# Band shape of the X–H stretch in a hydrogen bond: the Maréchal–Witkowski model

A hydrogen bond couples a fast X–H stretch to a slow motion of the bridge. If the stretch frequency depends linearly on the slow coordinate, the 0→1 band at zero temperature is a Poisson progression in the slow frequency. Its centre and width at any temperature follow from the same coupling.

## Model and conventions

The system is a model of the cyclic dimer of acetic acid in the gas, with two O–H···O bridges. One bridge carries H and the other D, and the model contains no transfer of a stretch quantum between them. The slow coordinate $Q$ is the symmetric stretch of the ring, positive when both bridges lengthen. It has effective mass $M$ and angular frequency $\Omega$.

With both fast stretches in $v=0$, the slow motion has the Hamiltonian

$$H_0=\frac{P^2}{2M}+\frac{1}{2}M\Omega^2Q^2 .$$

The origin $Q=0$ is the minimum of this potential, and the energy zero is the value there. Exciting one stretch to $v=1$ adds the quantum $\hbar\omega(Q)$ with $\omega(Q)=\omega_0+aQ$:

$$H_1=H_0+\hbar(\omega_0+aQ).$$

The transition dipole does not depend on $Q$ (Condon approximation), and $v=1$ is unoccupied before absorption. The band $I(\omega)$ is the absorption cross-section divided by $\omega$, normalised to unit area. Rotation and lifetime broadening are left out. Symbols $\omega$ and $\Omega$ are angular frequencies; wavenumbers are $\tilde\nu=\omega/2\pi c$.

## Result

Define

$$S=\frac{\hbar a^2}{2M\Omega^3}.$$

- **Lines at $T=0$:** $\omega_n=\omega_0-S\Omega+n\Omega$, with weights $P_n=e^{-S}S^n/n!$ for $n=0,1,2,\dots$
- **First moment at any $T$:** $\langle\omega\rangle=\omega_0$.
- **Variance at any $T$:** $\sigma^2=S\Omega^2\coth(\hbar\Omega/2k_BT)$.

## Derivation 1: stationary states and closure

**Levels.** Let $b$ be the lowering operator of $H_0$ and $q_0=\sqrt{\hbar/2M\Omega}$, so that $Q=q_0(b+b^\dagger)$. Put $g=aq_0/\Omega$. Then $g^2=\hbar a^2/(2M\Omega^3)=S$, and

$$H_1=\hbar\omega_0+\hbar\Omega\left[b^\dagger b+g(b+b^\dagger)+\tfrac12\right].$$

Set $B=b+g$. Since $g$ is a number, $[B,B^\dagger]=1$. Expanding $B^\dagger B=b^\dagger b+g(b+b^\dagger)+g^2$ gives

$$H_1=\hbar(\omega_0-S\Omega)+\hbar\Omega\left(B^\dagger B+\tfrac12\right).$$

The excited state therefore has levels with the same spacing $\Omega$, lowered by $S\hbar\Omega$. At $T=0$ absorption starts from the ground state $|0\rangle$ of $H_0$, with energy $\hbar\Omega/2$. Subtracting it gives the lines $\omega_n=\omega_0-S\Omega+n\Omega$.

**Weights.** The eigenstates of $H_1$ are $|\tilde n\rangle=(B^\dagger)^n|\tilde 0\rangle/\sqrt{n!}$. Because $b|0\rangle=0$, we have $B|0\rangle=g|0\rangle$. Hence

$$\langle\tilde n|0\rangle=\frac{\langle\tilde 0|B^n|0\rangle}{\sqrt{n!}}=\frac{g^n}{\sqrt{n!}}\langle\tilde 0|0\rangle .$$

The squares must sum to one, so $|\langle\tilde 0|0\rangle|^2\sum_n S^n/n!=1$, which gives $|\langle\tilde 0|0\rangle|^2=e^{-S}$. The weights are $P_n=e^{-S}S^n/n!$.

**Moments at temperature $T$.** Start from a level $|m\rangle$ of $H_0$ with energy $E_m$. Completeness of the states $|\tilde n\rangle$ turns the sums over final states into expectation values:

$$\sum_n|\langle\tilde n|m\rangle|^2(\tilde E_n-E_m)=\langle m|H_1-H_0|m\rangle=\hbar\omega_0,$$

because $\langle m|Q|m\rangle=0$. For the second moment, use $(H_1-E_m)|m\rangle=(H_1-H_0)|m\rangle$. The squared norm of this vector is

$$\sum_n|\langle\tilde n|m\rangle|^2(\tilde E_n-E_m)^2=\hbar^2\langle m|(\omega_0+aQ)^2|m\rangle=\hbar^2\left[\omega_0^2+a^2q_0^2(2m+1)\right].$$

The first moment is the same for every $m$, so its thermal average is $\omega_0$. The Boltzmann average of $2m+1$ is $\coth(\hbar\Omega/2k_BT)$, and $a^2q_0^2=S\Omega^2$. Subtracting $\omega_0^2$ leaves

$$\sigma^2=S\Omega^2\coth\frac{\hbar\Omega}{2k_BT}.$$

## Derivation 2: correlation function in time

**From band to time.** Write the band as a Fourier transform:

$$I(\omega)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{i\omega t}C(t)\,dt,\qquad C(t)=\left\langle e^{iH_0t/\hbar}e^{-iH_1t/\hbar}\right\rangle ,$$

where the brackets denote the thermal average over $H_0$. Let $U(t)$ be the operator inside them. Differentiation gives

$$\frac{dU}{dt}=-i\left[\omega_0+aQ(t)\right]U,\qquad Q(t)=e^{iH_0t/\hbar}Qe^{-iH_0t/\hbar}.$$

With $U(0)=1$ and time ordering $\mathcal T$, the solution yields

$$C(t)=e^{-i\omega_0t}\left\langle\mathcal T\exp\left[-ia\int_0^tQ(t')\,dt'\right]\right\rangle .$$

**Average.** $Q(t)$ is linear in the ladder operators, and the thermal state belongs to a harmonic Hamiltonian. Under these conditions Wick's theorem reduces the average to its second-order term in the exponent:

$$C(t)=e^{-i\omega_0t-G(t)},\qquad G(t)=a^2\int_0^t(t-\tau)\langle Q(\tau)Q(0)\rangle\,d\tau .$$

The factor $t-\tau$ counts the ordered pairs of times separated by $\tau$. With $\bar n=1/(e^{\hbar\Omega/k_BT}-1)$,

$$\langle Q(\tau)Q(0)\rangle=\frac{\hbar}{2M\Omega}\left[(\bar n+1)e^{-i\Omega\tau}+\bar n e^{i\Omega\tau}\right].$$

The integral needed is

$$\int_0^t(t-\tau)e^{-i\Omega\tau}d\tau=\frac{1-e^{-i\Omega t}-i\Omega t}{\Omega^2},$$

and its complex conjugate serves the second term. Together they give

$$G(t)=S\left[2\bar n+1-(\bar n+1)e^{-i\Omega t}-\bar ne^{i\Omega t}-i\Omega t\right].$$

**Lines.** At $T=0$, $\bar n=0$. Expanding the exponential of $Se^{-i\Omega t}$ gives

$$C(t)=\sum_{n=0}^{\infty}e^{-S}\frac{S^n}{n!}\,e^{-i(\omega_0-S\Omega+n\Omega)t}.$$

Its Fourier transform is the stated Poisson progression. For $T>0$, expanding both exponentials gives lines at $\omega_0-S\Omega+(n-m)\Omega$. Here $n$ and $m$ follow independent Poisson distributions with means $S(\bar n+1)$ and $S\bar n$.

**Moments.** The expansion $\ln C=-i\langle\omega\rangle t-\sigma^2t^2/2+\dots$ defines the mean and variance. The terms of $G$ linear in $t$ cancel, so $\langle\omega\rangle=\omega_0$. The quadratic term gives $\sigma^2=S\Omega^2(2\bar n+1)$, and $2\bar n+1=\coth(\hbar\Omega/2k_BT)$.

## Replacing H by D

Both bridges share the same slow mode, so $M$ and $\Omega$ are common to the two bands. Take each fast stretch as a local harmonic oscillator with the same force constant $f(Q)$ and reduced mass $\mu_X=m_Om_X/(m_O+m_X)$, where $X$ is H or D. From $\omega_X(Q)=\sqrt{f(Q)/\mu_X}$, expanded to first order in $Q$,

$$a_X=\frac{f'(0)}{2\sqrt{f(0)\mu_X}},\qquad \frac{S_D}{S_H}=\frac{a_D^2}{a_H^2}=\frac{\mu_H}{\mu_D}.$$

For $m_D=2m_H$ and $m_O\to\infty$ the ratio tends to 1/2. With masses of 1.0078 amu for H, 2.0141 amu for D and 15.995 amu for O, it is 0.530. The widths at equal temperature have the ratio $\sigma_D/\sigma_H=\sqrt{\mu_H/\mu_D}$, which is 0.728.

## Worked numbers for the model dimer

The following parameters are assumed, so the results belong to the model and are not measured properties of acetic acid:

- slow mass $M$: 30 amu
- slow wavenumber $\Omega/2\pi c$: 150 cm⁻¹
- O–H centre $\omega_0/2\pi c$: 3000 cm⁻¹
- O–H slope $a_H/2\pi c$: 3000 cm⁻¹ Å⁻¹

They give $S_H=$ 1.50 and $S_D=$ 0.794. Completing the square in $H_1$ puts the minimum for excited O–H at $Q=-\hbar a_H/(M\Omega^2)=$ −0.150 Å. The positive slope therefore makes the ring contract on excitation.

The lines at $T=0$ are:

| $n$ | O–H line / cm⁻¹ | O–H weight | O–D line / cm⁻¹ | O–D weight |
|---|---|---|---|---|
| 0 | 2775 | 0.223 | 2065 | 0.452 |
| 1 | 2925 | 0.335 | 2215 | 0.359 |
| 2 | 3075 | 0.251 | 2365 | 0.143 |
| 3 | 3225 | 0.125 | 2515 | 0.0377 |

Successive weights obey $P_n/P_{n-1}=S/n$. Since $1<S_H<2$, the strongest O–H line is $n=1$; since $S_D<1$, the strongest O–D line is $n=0$.

The weight $P_n$ at $T=0$ is plotted against $S$ for the lines $n=0$ to 3, with the model values $S_D=$ 0.794 and $S_H=$ 1.50 marked. The curves for $n-1$ and $n$ cross at $S=n$, and there the strongest line moves up by one quantum of the slow mode. The crossing at $S=1$ lies between the two marked values, so O–D and O–H differ in their strongest line.

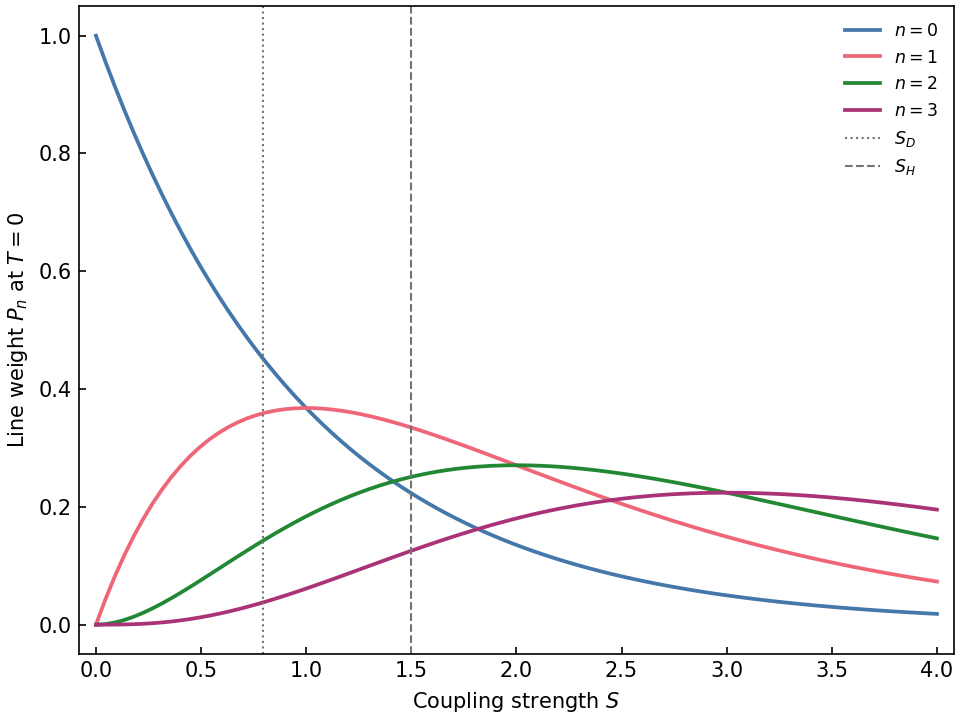

The standard deviations $\sigma/2\pi c$ are:

| Temperature | O–H / cm⁻¹ | O–D / cm⁻¹ |
|---|---|---|
| 0 K | 184 | 134 |
| 300 K | 313 | 228 |

## What each route assumes

Both routes use the separation of fast and slow motion, one slow mode, a linear $\omega(Q)$, the Condon approximation, an unoccupied $v=1$ state and no transfer between bridges.

**Derivation 1** uses the eigenstates of $H_1$. The Poisson weights need harmonic potentials of equal $\Omega$ in $v=0$ and $v=1$, and a start in the slow ground state. The moments need completeness, the linear gap $H_1-H_0$, and the thermal averages of $Q$ and $Q^2$. The harmonic form of $H_0$ enters them through those two averages.

**Derivation 2** uses no eigenstates of $H_1$. It needs a thermal state of the harmonic $H_0$ and a gap linear in $Q$, the conditions under which Wick's theorem closes the exponent at second order. In return, one function $C(t)$ contains the lines and the moments at every temperature.